\section*{Water entering a bonded pair from its edge: response to changed conditions}

\subsection*{Setting and question}

A bonded pair lies horizontally in water at $80\,^\circ\mathrm{C}$. Its interface is an evacuated gap of uniform thickness $h=2$ nm. One straight edge is open, the other edges are sealed, and the gap extends $50$ mm inward from the open edge. The immersion lasts $t=3600$ s. The water at the edge has absolute pressure $p_w=0.1$ MPa.

The liquid is a model water with assumed viscosity $\eta=0.0004$ Pa\,s and assumed surface tension $\gamma=0.06$ N/m. Both faces have the assumed contact angle $\theta=30^\circ$, measured through the liquid.

One condition is changed at a time, and all others keep their starting values:
\begin{itemize}
\item[A.] The gap is $4$ nm.
\item[B.] Both faces have contact angle $60^\circ$.
\item[C.] One face is made hydrophobic, with an assumed contact angle of $110^\circ$. The other face is unchanged.
\item[D.] Both faces have contact angle $110^\circ$.
\item[E.] The bath is cooled to $25\,^\circ\mathrm{C}$.
\item[F.] The water pressure is raised to $10$ MPa.
\end{itemize}
For each change: does the water get further in or less far, and by what factor? Predict first, then calculate.

\subsection*{The law needed}

\textbf{Premises.} The gap is rigid. The flow is laminar, without slip at the faces, and has constant viscosity. Inertia is omitted. The liquid stays continuous, also under tension. Gas and vapour ahead of the front are assigned zero pressure, and no liquid forms there. The contact angles do not depend on the front's speed.

\textbf{Driving pressure.} Let the faces have contact angles $\theta_1,\theta_2$. When the front wets a further area $dA$ of each face, Young's equation gives a release of surface energy $\gamma(\cos\theta_1+\cos\theta_2)\,dA$. The volume filled is $h\,dA$. The energy released per volume is the capillary pressure
\begin{equation}
P_c=\frac{\gamma(\cos\theta_1+\cos\theta_2)}{h}.
\end{equation}
Check by curvature: let the meniscus be an arc of radius $r$, and let $\varphi$ be the angle between its tangent and the normal to the faces. The arc spans
\begin{equation}
h=\int_{\theta_1-\pi/2}^{\pi/2-\theta_2} r\cos\varphi\,d\varphi=r(\cos\theta_1+\cos\theta_2),
\end{equation}
so Laplace's pressure $\gamma/r$ equals $P_c$. The total pressure drop along the liquid is
\begin{equation}
P=p_w+P_c .
\end{equation}
Water enters if $P>0$.

\textbf{Flow.} With the front at depth $x$, the pressure gradient has magnitude $P/x$. Let $z$ run from one face to the other. The velocity obeys $-\eta\,u''(z)=P/x$ with $u(0)=u(h)=0$, hence
\begin{equation}
u=\frac{P}{2\eta x}\,z(h-z),\qquad
\bar u=\frac1h\int_0^h u\,dz=\frac{h^2P}{12\,\eta\,x}.
\end{equation}
The front moves with the mean velocity, $dx/dt=\bar u$. Separation of variables with $x(0)=0$ gives
\begin{equation}
x^2=\frac{h^2P\,t}{6\eta}.
\end{equation}

\textbf{Capillary form.} If $p_w$ is dropped against $P_c$ and both faces have the same angle $\theta<90^\circ$, then
\begin{equation}
x=\sqrt{\frac{h\,\gamma\cos\theta\;t}{3\eta}} .
\end{equation}
In the starting state $P_c=52.0$ MPa. Dropping $p_w=0.1$ MPa lowers the depth by $0.096$\,\%. The starting depth is therefore taken as
\begin{equation}
x_0=17.7\ \text{mm}.
\end{equation}

\subsection*{Prediction by reasoning}

\textbf{A. Wider gap: further in.} Two effects oppose each other. Doubling $h$ halves the capillary pressure. At a given pressure gradient it also makes the mean velocity four times as large, since $\bar u\propto h^2$. The product $h^2P_c$ doubles. Since $x^2$ is proportional to this product, the depth grows by $\sqrt2$. The wider gap pulls less strongly, yet fills faster.

\textbf{B. Larger contact angle on both faces: less far.} The flow resistance is unchanged and the pull falls with $\cos\theta$. The cosine goes from $\sqrt3/2$ to $1/2$, a factor $1/\sqrt3$. The depth follows the square root of the pull, so its factor is $3^{-1/4}$.

\textbf{C. One hydrophobic face: less far, but not stopped.} The sum of the cosines decides, not the sign of either one. From
\begin{equation}
\cos\theta_1+\cos\theta_2=2\cos\frac{\theta_1+\theta_2}{2}\,\cos\frac{\theta_1-\theta_2}{2}
\end{equation}
and angles between $0$ and $180^\circ$, the sum is positive if $\theta_1+\theta_2<180^\circ$. Here the angles add up to $140^\circ$. The hydrophilic face draws the water in against the resistance of the other. The pull is less than half its starting value, because the second cosine has gone from positive to negative. The depth factor must lie below $1/\sqrt2$.

\textbf{D. Two hydrophobic faces: no entry below a threshold.} Now $P_c$ is negative. A longer immersion does not help, since there is no forward motion to prolong. Water enters if its pressure exceeds
\begin{equation}
p_{\rm th}=\frac{2\gamma\,|\cos\theta|}{h}.
\end{equation}
The thinner the gap, the higher this threshold.

\textbf{E. Cooler bath: sign not obvious.} Cooling raises the model's surface tension, which speeds the front, and its viscosity, which slows it. The absolute temperature $T$ is the Celsius temperature plus $273.15$ K. Write $T_0$ for its starting value. The assumed laws are
\begin{equation}
\eta(T)=\eta(T_0)\exp\!\left[\frac{E}{R}\left(\frac1T-\frac1{T_0}\right)\right],\qquad
\gamma(T)=\gamma(T_0)+s\,(T_0-T),
\end{equation}
with assumed $E=16$ kJ/mol and $s=0.0002$ N/(m\,K). Since $x\propto\sqrt{\gamma/\eta}$,
\begin{equation}
\frac{d\ln x}{dT}=\frac12\left(\frac{E}{RT^2}-\frac{s}{\gamma}\right).
\end{equation}
At $T_0$ the two terms in the bracket are $0.0154$ and $0.00333$ per kelvin, so viscosity wins. On cooling, the first term grows and the second shrinks, so the sign persists: the water gets less far. Holding the slope at its starting value gives a depth factor of $0.717$. Because the slope grows on the way down, the true factor of the model is smaller than this.

\textbf{F. Higher water pressure: slightly further in.} The water pressure adds to a capillary pressure that is larger. With $q=p_w/P_c$ the depth factor is $\sqrt{1+q}$, which is less than $1+q/2$ for $q>0$. Here $q=0.192$, so the gain stays below $9.62$\,\%.

\subsection*{Calculation}

Cases A, B and E use the capillary form. Case C uses
\begin{equation}
x_C=\sqrt{\frac{h\gamma(\cos\theta_1+\cos\theta_2)\,t}{6\eta}},
\end{equation}
also with $p_w$ dropped. Among these four, C has the smallest capillary pressure, $15.7$ MPa. Even there, dropping $p_w$ lowers the depth by just $0.32$\,\%. Case F keeps $p_w$:
\begin{equation}
x_F=\sqrt{\frac{h^2(p_w+P_c)\,t}{6\eta}} .
\end{equation}
For E the assumed laws give $\eta=0.00109$ Pa\,s and $\gamma=0.0710$ N/m.

In each case with entry, $x^2\propto t$. If a change multiplies the depth at fixed time by $f$, it multiplies the time to a fixed depth by $1/f^2$.

\begin{center}
\begin{tabular}{llccc}
Case & Change & depth (mm) & $f$ & $1/f^2$\\
\hline
-- & starting state & $17.7$ & 1 & 1\\
A & gap doubled & $25.0$ & $1.41$ & $0.500$\\
B & both angles $60^\circ$ & $13.4$ & $0.760$ & $1.73$\\
C & one angle $110^\circ$ & $9.71$ & $0.550$ & $3.31$\\
D & both angles $110^\circ$ & 0 & 0 & no entry\\
E & bath at $25\,^\circ\mathrm{C}$ & $11.6$ & $0.658$ & $2.31$\\
F & water at $10$ MPa & $19.3$ & $1.09$ & $0.839$\\
\end{tabular}
\end{center}

All depths are smaller than the length of the gap, so no front reaches the far end. They are results of the model with its assumed parameters.

How large can a contact angle become before the water stays out? The depth after $3600$ s is plotted against the changed angle, once with the other face kept at $30^\circ$ and once with both faces changed together, for $h=2$ nm, $80\,^\circ\mathrm{C}$ and $p_w=0.1$ MPa, which is kept here. With both faces changed, entry ends at about $90^\circ$; with one face changed it lasts until about $150^\circ$, so at $110^\circ$ the water enters in case C but not in case D.

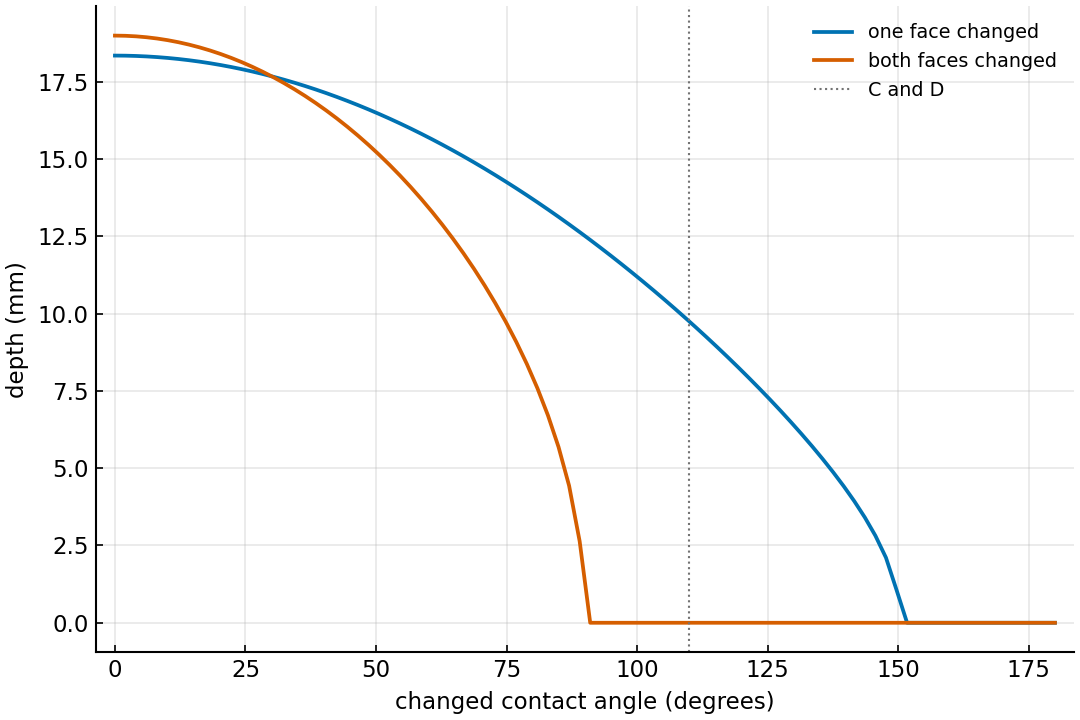

\textbf{Comparison with the predictions.}
\begin{itemize}
\item A: the factor is $\sqrt2$. The volume taken up per length of edge is $hx$, so it grows by $2\sqrt2$.
\item B: the factor is $3^{-1/4}$. The time to a fixed depth grows by $\sqrt3$.
\item C: the factor lies below $1/\sqrt2$, as required. One hydrophobic face delays the water; it does not keep it out.
\item D: the threshold is $p_{\rm th}=20.5$ MPa. The starting pressure of $0.1$ MPa is below it. So is the raised pressure of case F: changes D and F together still give no entry.
\item E: the factor lies below the constant-slope estimate, as predicted.
\item F: the gain is $9.20$\,\%, below the bound.
\end{itemize}

\subsection*{Two changes at once}

Can a wider gap make up for a cooler bath? In the capillary form the depth is a product of powers, so the factors of A and E multiply:
\begin{equation}
f_{AE}=f_A f_E=0.931.
\end{equation}
This is below 1. The doubled gap does not fully make up for the cooling. The starting depth returns when $h\gamma/\eta$ has its starting value, that is, for the gap
\begin{equation}
h'=h\,\frac{\eta(T)}{\eta(T_0)}\,\frac{\gamma(T_0)}{\gamma(T)}=4.62\ \text{nm}.
\end{equation}

The same test does not work for D. There the sign of $P$ has changed, and no factor applied to $\eta$ or $t$ restores entry. What restores it is a water pressure above $p_{\rm th}$, or contact angles whose cosines have a large enough sum to make $P$ positive.